# Klein-Gordon inner product and invariant normalisation: the response of a cavity mode

## Statement

The metric is $(+,-,-,-)$. For the three general properties and their proof, $\hbar=c=1$ and $p\cdot x=p^0t-\mathbf p\cdot\mathbf x$. Let $\phi_1,\phi_2$ be complex scalar solutions of $(\partial^\mu\partial_\mu+m^2)\phi=0$ with constant $m\ge0$. Their inner product is

$$(\phi_1,\phi_2)=i\int_\Sigma d\sigma^\mu\,\left(\phi_1^*\,\partial_\mu\phi_2-\phi_2\,\partial_\mu\phi_1^*\right).\tag{1}$$

The spacelike surface $\Sigma$ spans the whole region open to the field. Its future-directed normal element $d\sigma^\mu$ equals $(d^3x,\mathbf 0)$ on a plane of constant $t$. The solutions either fall off fast enough that no flux escapes to spatial infinity, or are confined by walls, at each point of which both vanish or both have zero normal derivative.

**I. Surface independence.** The product (1) does not depend on $\Sigma$.

**II. Plane waves.** In unbounded space let $f_{\mathbf p}=e^{-ip\cdot x}$ with $p^0=E=\sqrt{\mathbf p^2+m^2}>0$. These positive-frequency waves and their negative-frequency conjugates obey, as distributions,

$$(f_{\mathbf p},f_{\mathbf p'})=-(f_{\mathbf p}^*,f_{\mathbf p'}^*)=(2\pi)^3\,2E\,\delta^3(\mathbf p-\mathbf p'),\qquad (f_{\mathbf p},f_{\mathbf p'}^*)=0.\tag{2}$$

**III. Invariant measure.** With $\theta$ the step function and $p^0$ integrated out on the right,

$$\frac{d^3p}{2E}=d^4p\;\delta(p^2-m^2)\,\theta(p^0).\tag{3}$$

This measure and the combination $2E\,\delta^3(\mathbf p-\mathbf p')$ are invariant under proper orthochronous Lorentz transformations.

**Cavity mode.** An empty closed cavity occupies $0\le x\le a$, $0\le y\le b$, $0\le z\le d$. Its volume is $V=abd$, and its walls are assumed to conduct perfectly. In SI units the TE$_{101}$ mode, whose electric field points along $y$, has angular frequency, energy and peak electric field

$$\omega=\pi c\sqrt{\frac1{a^2}+\frac1{d^2}},\qquad U=N\hbar\omega,\qquad \mathcal E_0=\sqrt{\frac{8N\hbar\omega}{\varepsilon_0V}}.\tag{4}$$

Here $N$, called the photon number, is the Klein-Gordon norm of the positive-frequency part of the classical field.

## Question

How do $\omega$, $N$, $U$ and $\mathcal E_0$ respond to each of the following changes?

- **A.** A wall is drawn slowly outward, increasing $a$ or $d$.
- **B.** The height $b$ is halved at equal $N$.
- **C.** The cavity is observed in uniform motion along $z$.
- **D.** The permittivity inside jumps upward.

In A, as $a$ or $d$ grows, the norm stays fixed while frequency, energy and field fall. In B the field alone rises. In C, for motion along $z$, the norm stays fixed and the mean energy rises by more than the Lorentz factor. In D the energy falls while $N$ rises, both on average over the phase of the oscillation.

## Proof of the general properties

**I.** The current $j_\mu=i(\phi_1^*\partial_\mu\phi_2-\phi_2\partial_\mu\phi_1^*)$ has zero divergence. The terms with two first derivatives cancel, and the field equation gives

$$\partial^\mu j_\mu=i\left(-m^2\phi_1^*\phi_2+m^2\phi_2\phi_1^*\right)=0.$$

By Gauss's theorem, the integrals over two surfaces differ by the flux through the side boundary of the four-volume between them. At infinity this flux vanishes by premise. On a wall, at rest or moving, it vanishes because each term of the normal current contains one field and one normal derivative. Since $d\sigma^\mu j_\mu$ is a scalar, all inertial observers obtain the same product.

**II.** Take two waves $e^{-iq\cdot x}$ and $e^{-iq'\cdot x}$ on the mass shell, with either sign of frequency. On a plane of constant $t$,

$$(e^{-iq\cdot x},e^{-iq'\cdot x})=(q^0+q'^0)\,e^{i(q^0-q'^0)t}\,(2\pi)^3\delta^3(\mathbf q-\mathbf q').$$

The delta function forces $|q^0|=|q'^0|=E$. For equal signs the exponential is 1 and the prefactor is $\pm2E$. For opposite signs the prefactor is zero. This is (2).

**III.** As a function of $p^0$, the argument $p^2-m^2=(p^0)^2-E^2$ has zeros at $\pm E$ with slopes $\pm2E$, so

$$\delta(p^2-m^2)=\frac{\delta(p^0-E)+\delta(p^0+E)}{2E}.$$

The step function keeps the first term, which gives (3). Both $d^4p$ and $p^2$ are invariant. Rotations leave $p^0$ unchanged, and a boost along $z$ with speed $v<1$ and $\gamma=(1-v^2)^{-1/2}$ turns it into $\gamma(E+vp_z)$, which is positive because $|p_z|\le E$. Hence $\theta(p^0)$ is invariant on the shell as well. The integral of $2E\,\delta^3(\mathbf p-\mathbf p')$ with the invariant measure equals 1 in every frame, so this combination is invariant too.

Together, II and III give the norm of a wave packet:

$$\phi=\int\frac{d^3p}{(2\pi)^3\,2E}\left(g_+f_{\mathbf p}+g_-f_{\mathbf p}^*\right),\qquad(\phi,\phi)=\int\frac{d^3p}{(2\pi)^3\,2E}\left(|g_+|^2-|g_-|^2\right).$$

The product is therefore indefinite: negative-frequency content subtracts from the norm.

## Proof of the cavity formulas

Take zero scalar potential and the vector potential $A(x,z,t)\,\hat{\mathbf y}$. Then $\mathcal E_y=-\partial_tA$, $B_x=-\partial_zA$ and $B_z=\partial_xA$. Maxwell's equations reduce to $\partial_t^2A=c^2\nabla^2A$, the Klein-Gordon equation with $m=0$. The tangential electric field vanishes on the walls if $A=0$ at $x=0,a$ and at $z=0,d$. On the other two walls $\partial_yA=0$, so property I applies. A constant factor makes the product dimensionless:

$$\langle A_1,A_2\rangle=\frac{i\varepsilon_0}{\hbar}\int d^3x\,\left(A_1^*\,\partial_tA_2-A_2\,\partial_tA_1^*\right).\tag{5}$$

With $\kappa=\pi/a$ and $k=\pi/d$, the mode is

$$u=C\sin\kappa x\,\sin kz\;e^{-i\omega t},\qquad\omega^2=c^2(\kappa^2+k^2).$$

Its dependence on $z$ and $t$ solves a one-dimensional Klein-Gordon equation of mass $\hbar\kappa/c$. Each squared sine averages to $1/2$, so

$$\langle u,u\rangle=\frac{\varepsilon_0}{\hbar}\,2\omega\,C^2\,\frac V4=1\quad\text{for}\quad C=\sqrt{\frac{2\hbar}{\varepsilon_0\omega V}}.$$

As in (2), $\langle u^*,u^*\rangle=-1$ and $\langle u,u^*\rangle=0$.

Write the real field as $A=\xi u+\xi^*u^*$ with $\xi=\sqrt N\,e^{i\chi}$. Its positive-frequency part $\xi u$ has norm $N$, and its peak electric field is $\mathcal E_0=2\sqrt N\,\omega C$. Its energy is

$$U=\frac{\varepsilon_0}2\int d^3x\left[(\partial_tA)^2+c^2(\nabla A)^2\right]=\frac{\varepsilon_0\mathcal E_0^2V}{8}=N\hbar\omega,$$

which proves (4). The share of $\omega^2$ that comes from the $z$ direction is

$$s=\frac{c^2k^2}{\omega^2}=\frac{a^2}{a^2+d^2}.$$

The reference cavity has $a$ = 4 cm, $b$ = 2 cm and $d$ = 3 cm. Its frequency $\omega/2\pi$ is 6.25 GHz, its share $s$ is 0.64, and $\mathcal E_0/\sqrt N$ is 3.95 × 10⁻⁴ V/m. Below, a prime marks a quantity after the change.

## A. A wall is drawn slowly outward

**Reasoning.** On an end wall moving along $z$ with velocity $w$, the conductor requires $\mathcal E_y+wB_x=0$, that is, $(\partial_t+w\,\partial_z)A=0$. Thus $A$ stays zero on the wall, and by I the norm of the solution that starts as $\xi u$ is conserved. Take as a premise that the motion is adiabatic: this solution follows the instantaneous mode, with no admixture of other modes or of negative frequency. Then $N$ is fixed.

Let $d$ grow by the fraction $\eta$. To first order $k^2$ falls by the fraction $2\eta$, so $\omega$ and $U$ fall by $s\eta$. Since $\mathcal E_0^2\propto\omega/V$, the field falls by $(1+s)\eta/2$. For a stretch of 10 % these estimates are 6.4 % and 8.2 %.

**Calculation.** Putting $d'=d(1+\eta)$ into (4) gives

$$\frac{\omega'}{\omega}=\frac{U'}{U}=\sqrt{1-s+\frac{s}{(1+\eta)^2}},\qquad\frac{\mathcal E_0'}{\mathcal E_0}=\sqrt{\frac{\omega'/\omega}{1+\eta}}.$$

Frequency and energy fall by 5.72 %, and the field by 7.42 %.

The lost energy is the work done on the wall. The magnetic pressure $B_x^2/2\mu_0$, averaged over a cycle and integrated over the end wall, gives the force

$$F=\frac{\varepsilon_0c^2k^2\mathcal E_0^2}{8\omega^2}\,ab=\frac{sU}{d},$$

which equals $-\partial U/\partial d$ at fixed $N$.

Stretching the width $a$ instead lowers the mass $\hbar\kappa/c$ and replaces $s$ by $1-s$ in the ratios. Here $s>1/2$, so the response is weaker: the same fractional stretch lowers the frequency by 3.17 % and the field by 6.18 %.

## B. The height is halved

**Reasoning.** Compare two cavities at rest that have equal $N$ and heights $b$ and $b/2$. The mode does not vary along $y$, so $\omega$ and $U$ are the same in both. The norm is proportional to frequency times squared amplitude times volume. Half the volume therefore needs twice the squared amplitude.

**Calculation.** Equation (4) with $V'=V/2$ gives $\mathcal E_0'=\sqrt2\,\mathcal E_0$. The value of $\mathcal E_0/\sqrt N$ rises by 41.4 %, to 5.58 × 10⁻⁴ V/m.

## C. The cavity moves uniformly

**Reasoning.** Let the cavity move along $+z$ with speed $v$, and put $\gamma=(1-v^2/c^2)^{-1/2}$. The transverse potential $A$ transforms as a scalar under this boost. A plane of constant laboratory time is a tilted spacelike plane in the rest frame, so by I the norm is unchanged.

The standing mode consists of two travelling waves. Their mean frequency rises by $\gamma$, which offsets the contraction of the length in the norm. The forward wave has the higher frequency, and because norm density is proportional to frequency it also carries more than half of $N$. The energy should therefore exceed $\gamma U$.

**Calculation.** Substitute $t=\gamma(t'-vz'/c^2)$ and $z=\gamma(z'-vt')$ into $u$. The two waves $e^{-i(\omega t\mp kz)}$, each with amplitude of modulus $C/2$, acquire

$$\omega_\pm=\gamma(\omega\pm vk),\qquad k_\pm=\gamma\left(\frac{v\omega}{c^2}\pm k\right).$$

At fixed $t'$ the cavity has length $d/\gamma$. The interference terms vary as $e^{\pm2ikz}$ with $z$ running from $0$ to $d$, so they integrate to zero. Equation (5) in laboratory coordinates leaves

$$N_\pm=N\,\frac{\varepsilon_0}{\hbar}\,2\omega_\pm\,\frac{C^2}{4}\,\frac{ab}{2}\,\frac d\gamma=\frac N2\left(1\pm\frac{vk}{\omega}\right),\qquad N_++N_-=N.$$

Averaged over the phase $\chi$, the energy density is $\varepsilon_0N\left(|\partial_{t'}u|^2+c^2|\nabla'u|^2\right)$. Both waves lie on the mass shell $\omega_\pm^2=c^2(k_\pm^2+\kappa^2)$, so each contributes $N_\pm\hbar\omega_\pm$, and the interference again integrates to zero. The mean field energy is

$$U'=N_+\hbar\omega_++N_-\hbar\omega_-=\gamma U\left(1+s\,\frac{v^2}{c^2}\right).$$

The electric amplitudes $\mathcal E_0\omega_\pm/2\omega$ add where the waves are in phase, giving $\mathcal E_0'=\gamma\mathcal E_0$.

For $v/c$ = 0.6, the Lorentz factor is 1.25. The forward wave carries 74 % of the norm, and the field energy rises by the factor 1.54.

## D. The permittivity jumps

**Reasoning.** Fill the resting cavity with a model medium that is uniform, lossless, nonmagnetic and nondispersive. Its relative permittivity $\varepsilon_r$ jumps at $t=0$ from 1 to $n^2$, with an assumed $n$ = 1.5. The wave numbers are fixed by the walls, so the frequency drops to $\omega/n$.

Maxwell's equations keep $\mathbf D$ and $\mathbf B$ continuous in time. The magnetic energy is thus unchanged and the electric energy is divided by $n^2$. Each holds half of $U$ on average over $\chi$, so the mean energy falls by the factor $(1+n^{-2})/2$. The jump also mixes in negative frequency. This counts negatively in a conserved norm, so the positive-frequency part must grow, and the mean $N$ should rise.

**Calculation.** The wave equation becomes $\partial_t(\varepsilon_r\partial_tA)=c^2\nabla^2A$. Insert $\varepsilon_r$ into the integrand of (5). The time derivative of this product is proportional to $\int d^3x\,(A_1^*\nabla^2A_2-A_2\nabla^2A_1^*)$, which vanishes by Green's theorem and the wall conditions. The mode of unit norm after the jump is

$$u_n=\frac{C}{\sqrt n}\,\sin\kappa x\,\sin kz\;e^{-i\omega t/n}.$$

Let $u$ continue as $\alpha u_n+\beta u_n^*$. Continuity of $A$ gives $\alpha+\beta=\sqrt n$, and continuity of $\varepsilon_r\partial_tA$ gives $\alpha-\beta=1/\sqrt n$. Hence

$$\alpha=\frac{n+1}{2\sqrt n},\qquad\beta=\frac{n-1}{2\sqrt n},\qquad\alpha^2-\beta^2=1.$$

The last relation expresses conservation of the norm, with the signs of (2). The real field has the new positive-frequency amplitude $\alpha\xi+\beta\xi^*$, so

$$\frac{N'}{N}=n\cos^2\chi+\frac{\sin^2\chi}{n}.$$

This ratio ranges from 0.667, when the energy at the jump is all electric, to 1.50, when it is all magnetic. Its average over $\chi$ is

$$\frac{\overline{N'}}{N}=\frac12\left(n+\frac1n\right)=1+2\beta^2.$$

The new energy is $U'=N'\hbar\omega/n$, whose average reproduces the factor $(1+n^{-2})/2$. The new peak field follows from $u_n$ as $\mathcal E_0'=\mathcal E_0\sqrt{N'/(n^3N)}$. With $\beta^2$ = 0.0417, the mean photon number rises by 8.33 % while the mean energy falls by 27.8 %.

The ratio of the value after the jump to the value before is plotted against $n$ for the mean photon number, the mean energy and the root mean square of the peak field, all taken over $\chi$. None of these ratios depends on the dimensions of the cavity. As $n$ grows, the photon number rises, at first only quadratically in $n-1$, while the energy falls toward half its initial value and the field falls further still.

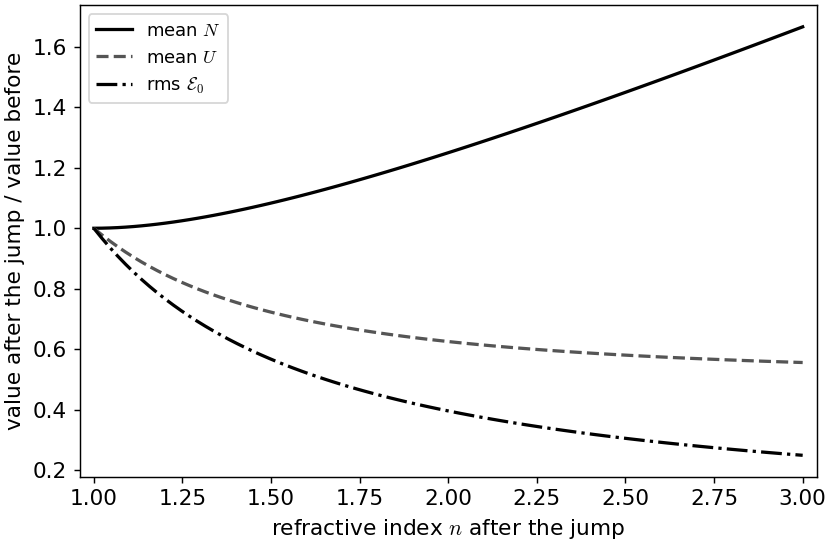

## The responses compared

Each entry is the ratio of the new value to the reference value. The energy in C and the norm and energy in D are averages over $\chi$. The field in D is the root mean square of $\mathcal E_0'$ over $\chi$.

| Change | Frequency | $N$ | $U$ | $\mathcal E_0$ |
|---|---|---|---|---|
| A, length stretched | 0.943 | 1 | 0.943 | 0.926 |
| A, width stretched | 0.968 | 1 | 0.968 | 0.938 |
| B, height halved | 1 | 1 | 1 | 1.414 |
| C, uniform motion | 1.850 and 0.650 | 1 | 1.538 | 1.250 |
| D, permittivity jump | 0.667 | 1.083 | 0.722 | 0.567 |